# Pinch-off of a buried n-channel in 4H-SiC: solution key

## Question

A gate electrode and an Al₂O₃ film of thickness $t_{ox}$ lie on an n-type 4H-SiC layer of thickness $d$ and donor density $N_D$. Below the layer is a thick p-body with acceptor density $N_A$. Source and body are at zero voltage, and the drain voltage is small enough to be set to zero.

**Premises.** The problem is one-dimensional. Dopants are fully ionised, and depletion regions have sharp edges and contain no mobile charge. Charge in the oxide and at its interface does not change with gate voltage.

**Conventions.** The interface is at $x=0$ and the metallurgical junction at $x=d$. The elementary charge is $q>0$; charges and capacitances are per unit area; $C_{ox}=\varepsilon_{ox}/t_{ox}$. The potential $\varphi$ is zero in neutral n-material connected to the source, so the neutral body is at $-V_{bi}$. The flat-band voltage $V_{FB}$ refers to the n-layer: at $V_G=V_{FB}$ the layer is neutral and field-free up to the interface. It contains the work-function difference and the constant oxide charge.

| Quantity | Value | Origin |
|---|---|---|
| layer thickness $d$ | 300 nm | given |
| oxide thickness $t_{ox}$ | 40 nm | given |
| donor density $N_D$ | 10¹⁷ cm⁻³ | given |
| acceptor density $N_A$ | 10¹⁸ cm⁻³ | given |
| temperature $T$ | 300 K | given |
| band gap $E_g$ of 4H-SiC | 3.26 eV | compiled value, Deguchi 2016 |
| relative permittivity of Al₂O₃ | 11.614 | compiled value, Stokey 2021 |
| relative permittivity of the semiconductor | 10 | assumed |
| $E_C-E_F$ in the neutral n-layer | 0.15 eV | assumed |
| $E_F-E_V$ in the neutral p-body | 0.10 eV | assumed |
| flat-band voltage $V_{FB}$ | 0.5 V | assumed |

The oxide permittivity is that of corundum along its $c$ axis, so the model film is corundum with this axis normal to the interface. The band gap is used at the stated temperature. All device results below belong to this model.

**Tasks.** (a) Find the junction depletion width $W_n$ in the n-layer. (b) Reduce the structure to two charged nodes and find the gate voltage at which the neutral channel vanishes. (c) Compare with the continuous charge distribution. (d) Evaluate. (e) Find the channel charge above pinch-off. (f) Find the layer thickness that puts pinch-off at zero gate voltage, and check the omission of holes.

## Solution

### (a) Junction depletion width (3 marks)

Let $W_p$ be the depletion width in the body. While a neutral plane separates the junction from the gate, the field vanishes at both edges of the junction depletion region. Gauss's law then gives

$$N_D W_n=N_A W_p .$$

The field rises linearly from each edge to the junction. The potential drop is therefore

$$V_{bi}=\frac{qN_DW_n^2}{2\varepsilon_s}+\frac{qN_AW_p^2}{2\varepsilon_s}
=\frac{qN_DW_n(W_n+W_p)}{2\varepsilon_s}.$$

Eliminating $W_p$ gives

$$W_n=\sqrt{\frac{2\varepsilon_sV_{bi}}{q}\,\frac{N_A}{N_D(N_A+N_D)}} .$$

With a common Fermi level, $qV_{bi}=E_g-(E_C-E_F)_n-(E_F-E_V)_p$.

The part of the n-layer left for the gate to deplete has thickness

$$t=d-W_n>0 .$$

### (b) Two-node model (6 marks)

Replace each depleted slab by a charge sheet at its centre:

- **Node 1:** charge $\sigma_1=qN_Dt$ at $x=t/2$, potential $\varphi_1$.
- **Node 2:** charge $\sigma_2=qN_DW_n$ at $x=d-W_n/2$, potential $\varphi_2$.
- **Body terminal:** the acceptor sheet at $x=d+W_p/2$, held at $-V_{bi}$.

The gate terminal is at $u=V_G-V_{FB}$ on the chosen potential scale. The distance between the nodes is $d-W_n/2-t/2=d/2$. The three coupling capacitances are thus

$$\frac1{C_g}=\frac1{C_{ox}}+\frac{t}{2\varepsilon_s},\qquad
C_m=\frac{2\varepsilon_s}{d},\qquad
C_b=\frac{2\varepsilon_s}{W_n+W_p}.$$

Gauss's law at the two nodes reads

$$C_g(\varphi_1-u)+C_m(\varphi_1-\varphi_2)=\sigma_1,$$

$$C_m(\varphi_2-\varphi_1)+C_b(\varphi_2+V_{bi})=\sigma_2 .$$

Part (a) gives $C_bV_{bi}=\sigma_2$, so these two terms cancel in the second equation:

$$\begin{pmatrix}C_g+C_m&-C_m\\-C_m&C_m+C_b\end{pmatrix}
\begin{pmatrix}\varphi_1\\\varphi_2\end{pmatrix}
=\begin{pmatrix}\sigma_1+C_gu\\0\end{pmatrix}.$$

With the determinant $\Delta=C_gC_m+C_gC_b+C_mC_b>0$, the solution is

$$\varphi_1=\frac{(C_m+C_b)(\sigma_1+C_gu)}{\Delta},\qquad
\varphi_2=\frac{C_m(\sigma_1+C_gu)}{\Delta}.$$

The neutral channel vanishes when the two depletion regions meet at $x=t$. At that moment this plane is still at the potential of neutral n-material and is field-free. It lies between the nodes, so the condition is $\varphi_1=\varphi_2=0$. Both potentials vanish precisely when $\sigma_1+C_gu=0$. The pinch-off voltage is therefore

$$\boxed{V_P=V_{FB}-qN_Dt\left(\frac1{C_{ox}}+\frac{t}{2\varepsilon_s}\right),\qquad t=d-W_n>0 .}$$

Since $\sigma_1+C_gu=C_g(V_G-V_P)$, both node potentials are negative for $V_G<V_P$. The electron energy $-q\varphi$ at the nodes then lies above its value in neutral n-material. For $V_G>V_P$ the same fixed charges would make both potentials positive. Electrons from the source then enter the layer, and the depleted width must be recalculated as in part (e).

### (c) Comparison with the continuous charge (4 marks)

Let the gate-side depletion region carry a charge density $\rho(x)$ on $0<x<t$, with $\varphi(t)=\varphi'(t)=0$. Integration by parts and Poisson's equation $\varphi''=-\rho/\varepsilon_s$ give

$$\varphi(0)=\int_0^t x\,\varphi''(x)\,dx=-\frac1{\varepsilon_s}\int_0^t x\rho(x)\,dx .$$

The field lines of this charge all end on the gate side. The oxide therefore adds

$$u-\varphi(0)=-\frac1{C_{ox}}\int_0^t\rho(x)\,dx .$$

Adding the two relations yields the general statement

$$V_P=V_{FB}-\int_0^t\rho(x)\left(\frac1{C_{ox}}+\frac{x}{\varepsilon_s}\right)dx .$$

The charge density enters through its total and its first moment. A uniform slab $\rho=qN_D$ has total $qN_Dt$ and first moment $qN_Dt^2/2$. A sheet of charge $qN_Dt$ at $x=t/2$ has the same two values. The two-node model therefore gives the same $V_P$ as the uniform slab, without approximation beyond the stated premises.

The potentials inside the slab differ. The continuous solution is

$$\varphi(x)=-\frac{qN_D(t-x)^2}{2\varepsilon_s},$$

so that $\varphi(t/2)=-qN_Dt^2/(8\varepsilon_s)$, whereas node 1 at the same place has $\varphi_1=0$.

### (d) Numbers (3 marks)

| Quantity | Result |
|---|---|
| built-in voltage $V_{bi}$ | 3.01 V |
| $W_n$ | 174 nm |
| $W_p$ | 17.4 nm |
| $t=d-W_n$ | 126 nm |
| donors per area, $N_Dt$ | 1.26 × 10¹² cm⁻² |
| oxide term $qN_Dt/C_{ox}$ | 0.786 V |
| semiconductor term $qN_Dt^2/(2\varepsilon_s)$ | 1.44 V |
| pinch-off voltage $V_P$ | −1.72 V |

Numerical solution of the original pair of node equations for $\varphi_2=0$ gives $u=$ −2.22 V. Adding $V_{FB}$ gives −1.72 V, in agreement with the closed form.

The continuous potential at $x=t/2$ is −0.360 V at pinch-off, against zero at node 1. This is the difference found in part (c), and it leaves $V_P$ unchanged.

Because $V_P<0$, this model device has a neutral channel at $V_G=0$.

### (e) Channel charge above pinch-off (3 marks)

For $V_P<V_G<V_{FB}$ the gate depletes a width $w<t$. The derivation of part (c), with $w$ in place of $t$, gives

$$V_{FB}-V_G=qN_Dw\left(\frac1{C_{ox}}+\frac{w}{2\varepsilon_s}\right).$$

The positive root is

$$w=\sqrt{\left(\frac{\varepsilon_s}{C_{ox}}\right)^2+\frac{2\varepsilon_s(V_{FB}-V_G)}{qN_D}}-\frac{\varepsilon_s}{C_{ox}} .$$

The neutral thickness is $t-w$, and it falls to zero at $V_G=V_P$. At $V_G=0$ the depleted width is 47.5 nm and the neutral thickness is 78.6 nm. The channel then holds 7.86 × 10¹¹ electrons per cm².

The magnitude of the mobile charge is $Q_n=qN_D(t-w)$. Differentiation gives

$$\frac{dQ_n}{dV_G}=\left(\frac1{C_{ox}}+\frac{w}{\varepsilon_s}\right)^{-1}.$$

This differential capacitance contains $w/\varepsilon_s$. The capacitance $C_g=\sigma_1/(V_{FB}-V_P)$ of the two-node model contains $t/(2\varepsilon_s)$, because it is the mean over the whole sweep from $V_{FB}$ to $V_P$. As $V_G$ approaches $V_P$ from above, the ratio of the differential capacitance to $C_g$ is 0.607. Using the differential value for the whole sweep would double the semiconductor term in $V_P$.

### (f) Thickness for zero pinch-off voltage, and holes (3 marks)

**Thickness.** The condition $V_P=0$ is the equation of part (e) at $V_G=0$ with $w=t$. It is met by $t=w(0)$, which gives

$$d_0=W_n+w(0)= \text{ }$$ 221 nm.

Since $V_P$ decreases as $t$ grows, every layer with $W_n<d<d_0$ has $V_P>0$ and contains no neutral channel at $V_G=0$.

Layer thickness $d$ is varied in the plot of $V_P$, with $t_{ox}=$ 40 nm, $N_D=$ 10¹⁷ cm⁻³, $N_A=$ 10¹⁸ cm⁻³ and $V_{FB}=$ 0.5 V held fixed. The curve falls ever more steeply as the layer thickens and crosses zero at $d_0$. To the right of this crossing the layer has a neutral channel at $V_G=0$.

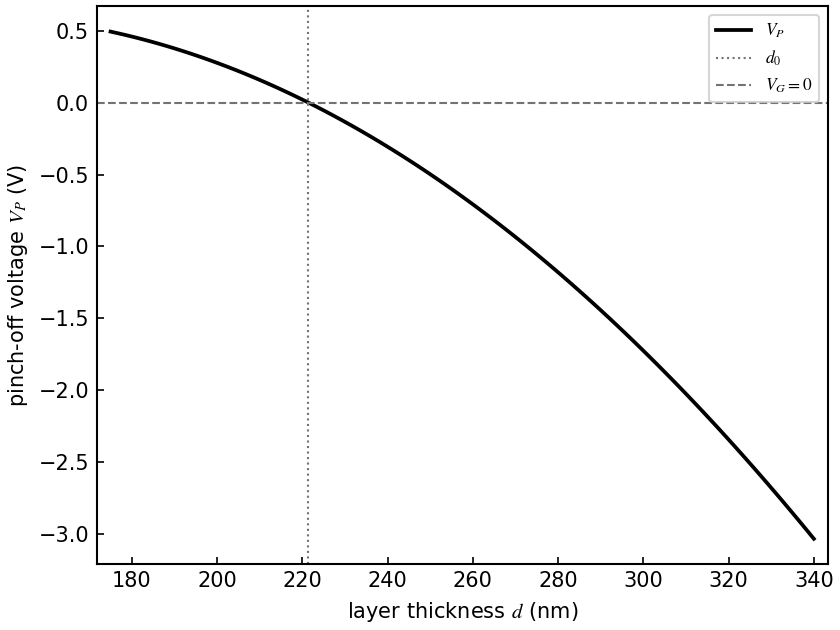

**Holes.** Let holes be in equilibrium with the body, where their density is $N_A$, and let them obey Boltzmann statistics. At pinch-off the interface potential is $-\psi$ with $\psi=qN_Dt^2/(2\varepsilon_s)$, and the body is at $-V_{bi}$. The hole density at the interface is

$$p_s=N_A\exp\left[-\frac{q(V_{bi}-\psi)}{k_BT}\right].$$

The potential rises from the interface to $x=t$, so $p_s$ is the largest hole density in the gate-side depletion region. The ratio $p_s/N_D$ is 4.0 × 10⁻²⁶. For these data the omission of hole charge on the gate side is consistent with the calculated potential.